PEAK TEMPERATURE OF A UNIFORMLY HEATED RECTANGULAR BLOCK ON A THICK DIE

1. The result

A rectangular block of sides a and b dissipates a power Q at the surface of a die of thermal conductivity k. We treat the block as a source of no thickness that feeds the uniform flux q = Q/(ab) into the die, and we treat the die as a half-space whose remaining surface is insulated. The steady temperature rise is greatest at the centre of the block, where it is

    T₀ = (q/(πk)) [a asinh(b/a) + b asinh(a/b)].    (1)

Here asinh w = ln(w + √(1 + w²)) is the inverse hyperbolic sine. For a square, b = a, the two terms are equal and

    T₀ = (2/π) ln(1 + √2) qa/k = 0.561 qa/k.    (2)

This page derives (1) twice. Route A adds up the fields of point sources in real space. Route B resolves the flux into sinusoidal patterns and adds up the responses to them. Neither calculation of the centre value uses a result of the other. Section 5 sets out what each route assumes, and section 6 applies the result to a model power cell.

2. Conventions and the boundary-value problem

The surface of the die is the plane z = 0, and z is the depth, so the die fills z > 0. The block covers |x| ≤ a/2, |y| ≤ b/2. The symbol T means the rise above the temperature of the die far from the block.

The heat flux inside the die obeys Fourier's law, j = −k∇T, with k a positive constant. In a steady state with no heat generated below the surface, energy conservation gives ∇·j = 0. The problem is therefore

    ∇²T = 0  for z > 0,    (3)

    −k ∂T/∂z = f(x, y)  at z = 0,    (4)

    T → 0  far from the block.    (5)

The surface flux f equals q on the block and zero elsewhere, with q > 0. Positive f means heat flowing into the die, so T falls with depth just under the block. Condition (4) is understood as a limit taken from inside the die, and we look for a field that is bounded and continuous up to the surface.

The problem is linear, so the fields of separate sources add. Its solution is also unique. The difference of two solutions sends no heat through the surface, so its mirror continuation to z < 0 is harmonic in all space. A bounded function harmonic in all space is constant by Liouville's theorem, and (5) makes the constant zero. Any construction that satisfies (3), (4) and (5) thus gives the temperature field.

3. Route A: adding point sources

Step A1. One point source

Let a power P enter the die at one point of the surface, and let R be the distance from that point. We try a field that depends on R alone. In the steady state the whole power crosses every hemisphere centred on the source. A hemisphere has area 2πR², so

    −k dT/dR = P/(2πR²).

Integrating inward from infinity, where T vanishes, gives

    T = P/(2πkR).    (6)

This field satisfies (3), because 1/R is harmonic for R > 0. Its depth derivative is −Pz/(2πkR³), which vanishes on the surface away from the source. The trial field therefore leaves the rest of the surface insulated, as required.

Step A2. The whole block

An element dx′ dy′ of the block at (x′, y′) is a point source of power q dx′ dy′. Adding the fields (6) of all elements gives

    T(x, y, z) = (q/(2πk)) ∬ dx′ dy′/R,    (7)

where the integral runs over the block and R² = (x − x′)² + (y − y′)² + z².

For z > 0 we may differentiate under the integral, so (7) satisfies (3). At large distances it falls off as Q/(2πkR), so it satisfies (5). Since 1/R is integrable over a bounded plane area, it stays finite and continuous at z = 0. To check (4), we differentiate with respect to depth:

    −k ∂T/∂z = ∬ f(x′, y′) [z/(2πR³)] dx′ dy′.    (8)

The factor in square brackets is a positive weight. With s the lateral distance from (x, y), the weight contained in a circle of radius s₀ is

    ∫[0, s₀] z s ds/(s² + z²)^(3/2) = 1 − z/√(s₀² + z²).    (9)

Here and below, ∫[p, r] denotes the integral from p to r. Letting s₀ → ∞ shows that the total weight is 1. Letting z → 0 at any fixed s₀ shows that all the weight gathers inside that circle, however small it is. The right side of (8) therefore tends to f(x, y) at every point off the outline of the block, and (4) holds.

Step A3. The maximum lies at the centre

Take z > 0 and write h² = (y − y′)² + z². With ξ = x − x′, the integral over x′ in (7) becomes the integral of 1/√(ξ² + h²) from ξ = x − a/2 to ξ = x + a/2. The coordinate x now appears in the limits alone, so

    ∂T/∂x = (q/(2πk)) ∫[−b/2, b/2] (1/R₊ − 1/R₋) dy′,    (10)

with R₊² = (x + a/2)² + h² and R₋² = (x − a/2)² + h².

For x > 0 we have R₊ > R₋, and the derivative is negative. For x < 0 it is positive. At fixed y and z the temperature thus peaks at x = 0, and the same argument with the axes exchanged puts the peak in y at y = 0. Every R in (7) also grows with z, so the temperature falls with depth. Together these statements give

    T(x, y, z) ≤ T(0, 0, z) < T(0, 0, 0)  for z > 0.

By continuity, no point of the surface is hotter than the centre either. The peak rise is T₀ = T(0, 0, 0).

Step A4. The integral over a rectangle, seen from its corner

We need the integral of the inverse distance over a rectangle of sides X and Y, with the distance measured from one corner:

    J(X, Y) = ∫[0, X] dx ∫[0, Y] dy/√(x² + y²).    (11)

In the inner integral put y = x sinh η. Then dy = x cosh η dη and √(x² + y²) = x cosh η, so the integrand reduces to dη and the inner integral is asinh(Y/x).

We do the outer integral by parts. The derivative needed is

    d/dx asinh(Y/x) = −Y/(x √(x² + Y²)),

and it gives

    J = [x asinh(Y/x)] from 0 to X + Y ∫[0, X] dx/√(x² + Y²).

As x → 0, asinh(Y/x) grows like ln(2Y/x), so its product with x vanishes at the lower limit. The remaining integral has the same form as the inner one and equals asinh(X/Y). Hence

    J(X, Y) = X asinh(Y/X) + Y asinh(X/Y).    (12)

Step A5. Assembling the block

The two axes cut the block into four rectangles of sides a/2 and b/2, each with a corner at the centre. Halving both sides in (12) leaves the arguments of asinh unchanged and halves the prefactors, so J(a/2, b/2) = J(a, b)/2. From (7),

    T₀ = (q/(2πk)) · 4 J(a/2, b/2) = (q/(πk)) J(a, b)
       = (q/(πk)) [a asinh(b/a) + b asinh(a/b)].

This is (1).

Seen from one of its own corners, the block is a single rectangle of sides a and b. The rise at a corner is therefore qJ(a, b)/(2πk) = T₀/2, for every ratio of the sides.

4. Route B: adding sinusoidal flux patterns

Step B1. One pattern

We start again from (3) and (4). Apply a surface flux of unit amplitude, exp[i(ux + vy)], where u and v are real wavenumbers and κ = √(u² + v²) > 0. We look for a field of the form θ(z) exp[i(ux + vy)]. Equation (3) becomes

    d²θ/dz² = κ²θ,

with the solutions exp(−κz) and exp(+κz). The second is unbounded in the half-space and is discarded, which leaves θ = Z exp(−κz). The flux condition (4) requires kκZ = 1, so

    Z(κ) = 1/(kκ).    (13)

Z is the amplitude of the surface temperature per unit amplitude of flux. The pattern decays over the depth 1/κ, and Z equals the thermal resistance of a unit area of a layer with that thickness.

Step B2. The spectrum of the block

Our convention for the Fourier transform and its inverse is

    F(u, v) = ∬ f(x, y) exp[−i(ux + vy)] dx dy,

    f(x, y) = (1/(4π²)) ∬ F(u, v) exp[i(ux + vy)] du dv,

with both integrals over the whole plane. For the block the transform is a product of two one-dimensional integrals. The first is

    ∫[−a/2, a/2] exp(−iux) dx = 2 sin(ua/2)/u,

and the second has v and b in place of u and a. Thus

    F(u, v) = 4q sin(ua/2) sin(vb/2)/(uv).    (14)

At zero wavenumber F takes the value qab = Q. Since |sin w| ≤ |w|, we have |F| ≤ Q everywhere.

Step B3. Superposition and convergence

Weighting the response to each pattern with its amplitude gives

    T(x, y, z) = (1/(4π²)) ∬ F Z exp(−κz) exp[i(ux + vy)] du dv.    (15)

Z is infinite at κ = 0, so we must check that this integral exists. We use the inequalities κ ≥ √|uv| and |sin(ua/2)/u| ≤ min(a/2, 1/|u|), together with the corresponding one in v. They bound |F Z| by 4q/k times the product of

    min(a/2, 1/|u|)/√|u|  and  min(b/2, 1/|v|)/√|v|.

Each factor behaves as the power −1/2 of its variable near zero and as the power −3/2 at infinity, so each is integrable. The integral (15) therefore converges absolutely for all z ≥ 0. It defines a bounded, continuous field, and by Fubini's theorem we may change variables and integrate in either order.

For z > 0 the field satisfies (3), because every pattern does. It vanishes at great depth by dominated convergence, and at great lateral distance by the Riemann–Lebesgue lemma. Its flux −k ∂T/∂z is the inverse transform of F exp(−κz), which tends to f in the mean square as z → 0, by Plancherel's theorem. So (15) solves the problem of section 2.

Step B4. The centre value in polar form

At x = y = z = 0 both exponentials in (15) equal 1. The integrand is even in u and in v, so we take four times the first quadrant:

    T₀ = (4q/(π²k)) ∫[0, ∞] du ∫[0, ∞] dv sin(ua/2) sin(vb/2)/(uvκ).    (16)

Put u = κ cos φ and v = κ sin φ. The area element is κ dκ dφ and the denominator is κ³ cos φ sin φ, so

    T₀ = (4q/(π²k)) ∫[0, π/2] S(α, β) dφ/(cos φ sin φ).    (17)

Here α = (a/2) cos φ and β = (b/2) sin φ, and the radial integral is

    S(α, β) = ∫[0, ∞] sin(ακ) sin(βκ) dκ/κ².

Step B5. The radial integral

We write the product of sines as a difference of two terms, each of which can be integrated against 1/κ² separately:

    sin(ακ) sin(βκ) = ½ [1 − cos((α + β)κ)] − ½ [1 − cos((α − β)κ)].

For any real c, integration by parts gives

    ∫[0, ∞] (1 − cos cκ) dκ/κ² = c ∫[0, ∞] sin(cκ) dκ/κ = π|c|/2.

The boundary term (1 − cos cκ)/κ vanishes at both ends. The last equality is Dirichlet's integral, whose value is π/2 times the sign of c. Taking c = α + β and c = α − β in turn, with α and β positive, we find

    S = (π/4)(α + β − |α − β|) = (π/2) min(α, β).    (18)

Step B6. The angular integral

Dividing α and β by cos φ sin φ gives a/(2 sin φ) and b/(2 cos φ). The numerical factors in (17) and (18) combine to (4/π²)(π/2)(1/2) = 1/π, so

    T₀ = (q/(πk)) ∫[0, π/2] min(a/sin φ, b/cos φ) dφ.    (19)

The two arguments of the minimum are equal at the angle φ₀ with tan φ₀ = a/b. Below φ₀ the smaller is b/cos φ, and above φ₀ it is a/sin φ.

On the lower range substitute w = tan φ, which turns dφ/cos φ into dw/√(1 + w²):

    ∫[0, φ₀] b dφ/cos φ = b ∫[0, a/b] dw/√(1 + w²) = b asinh(a/b).

On the upper range put ψ = π/2 − φ. Then sin φ = cos ψ, and ψ runs from 0 to the angle whose tangent is b/a. The same substitution gives

    ∫[φ₀, π/2] a dφ/sin φ = a asinh(b/a).

Adding the two ranges,

    T₀ = (q/(πk)) [a asinh(b/a) + b asinh(a/b)].

This is again (1).

5. What each route assumes

Premises common to both

(a) The state is steady, and no heat is generated below the surface.

(b) Fourier's law holds with one conductivity k, the same at every point, in every direction and at every temperature. With (a), this gives the linear equation (3), which both superpositions need.

(c) The die is a half-space, and the rise vanishes far from the block.

(d) The block prescribes a uniform flux on a rectangle of the surface. The temperature on the rectangle is an outcome, and step A5 shows that it falls by a factor of 2 from centre to corner.

(e) All of the power Q enters the die, and the surface outside the block is insulated.

These five premises are the range of validity of (1).

Where route A uses them

Route A rests on the hemispherical symmetry of the field of a point source. The trial field of step A1 is a solution because the conductivity is uniform and isotropic and because the die has no boundary except the plane through the source. The half-space thus enters at the first step. The field (6) is positive at every finite distance, so it cannot by itself meet a condition T = 0 on a back face.

The shape of the block is not used until step A3. With f(x′, y′) placed under the integral instead of q, equation (7) holds for any bounded, piecewise continuous flux on a bounded region. The location of the maximum follows from the uniform flux on the rectangle and from the steady decrease of 1/R with distance.

Where route B uses them

Route B rests on invariance under shifts along x and y. This is what lets each pattern be solved separately in step B1, and it needs a die that is laterally uniform and unbounded. Isotropy gives the decay rate κ. Infinite depth enters at one point, the rejection of exp(+κz), and reaches the surface temperature through the single function Z(κ).

The rectangle enters through the product form of (14). The interchange of integrations needs the absolute convergence proved in step B3. Route B as given evaluates the centre rise without showing that it is the maximum. By uniqueness, (15) and (7) are the same field, so step A3 supplies that statement for both.

What "thick" means

Route B lets us replace premise (c) and measure the change. Take a laterally unbounded plate of thickness L whose back face is held at T = 0. The solution of step B1 that vanishes at z = L is θ = C sinh(κ(L − z)). Condition (4) gives kκC cosh(κL) = 1, so the surface response becomes

    Z_L(κ) = tanh(κL)/(kκ).    (20)

Let T_L be the centre rise of the plate. The difference T₀ − T_L is the integral (15) at the origin with Z replaced by Z − Z_L = (1 − tanh κL)/(kκ), which is positive. Using |F| ≤ Q and the area element 2πκ dκ, we obtain

    |T₀ − T_L| ≤ (Q/(2πk)) ∫[0, ∞] (1 − tanh κL) dκ = Q ln 2/(2πkL).    (21)

The last step uses the antiderivative w − ln cosh w of 1 − tanh w, which rises from 0 at w = 0 to ln 2 at infinity. For a square, dividing by (2) with q = Q/a² gives

    |T₀ − T_L|/T₀ ≤ [ln 2/(4 ln(1 + √2))] a/L = 0.197 a/L.    (22)

This bound depends on the ratio of side to thickness and contains neither the power nor the conductivity.

6. A model power cell

Consider a square power cell of side 20 μm on a model semiconductor die. We assume a conductivity k = 50 W/(m K) and a power Q = 0.1 W. The temperatures below belong to this model.

The flux is q = 25000 W/cm². Equation (2) gives a peak rise of 56.1 K, and the corners of the cell rise by 28.1 K. The peak rise per unit power is T₀/Q = 561 K/W. At fixed power T₀ = 0.561 Q/(ka), so doubling the side of the square halves the peak rise.

Keeping the area and the power, and hence the flux, we can change the shape and apply (1):

    a/b = 1:   a = 20 μm, b = 20 μm, T₀ = 56.1 K
    a/b = 4:   a = 40 μm, b = 10 μm, T₀ = 49.1 K
    a/b = 16:  a = 80 μm, b = 5.0 μm, T₀ = 35.5 K

Each elongation in this list lowers the peak. The longest cell has 63.3 % of the rise of the square.

The plot below shows the centre rise (1) and the corner rise T₀/2 against a/b at a fixed area of 400 μm², with Q = 0.1 W and k = 50 W/(m K), and marks the three listed cells. On the logarithmic axis the curves are symmetric about a/b = 1, because exchanging a and b leaves (1) unchanged. The square is the hottest shape, but the maximum is broad, so a slight elongation lowers the peak very little.

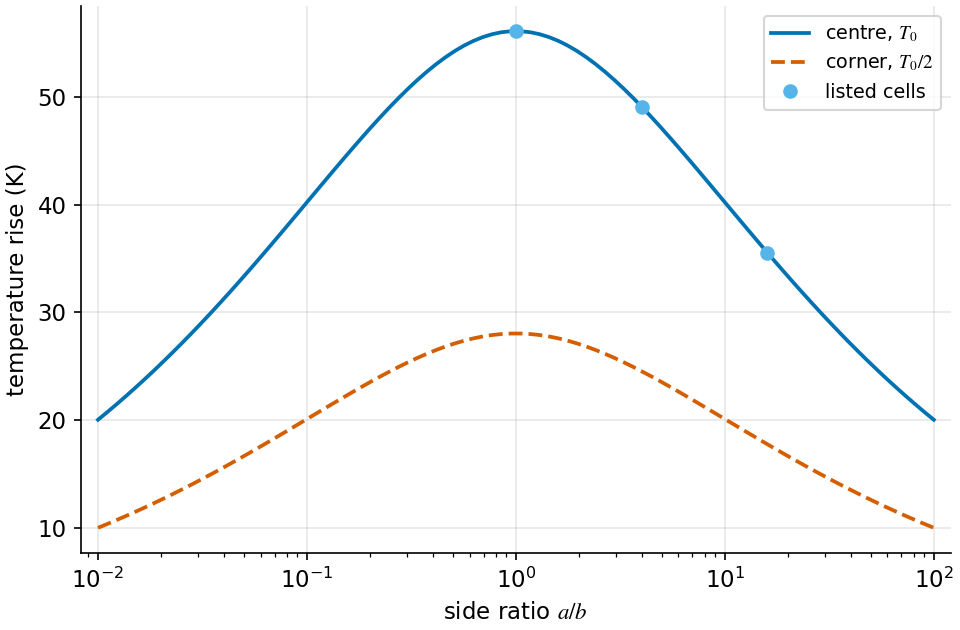

Finally, give the die an assumed thickness L = 500 μm and hold its back face at T = 0. By (21), the centre rise of the square cell differs from the half-space value by at most 0.44 K, or 0.79 %. By (22), the difference for this cell stays within 1 % for any thickness of at least 393 μm.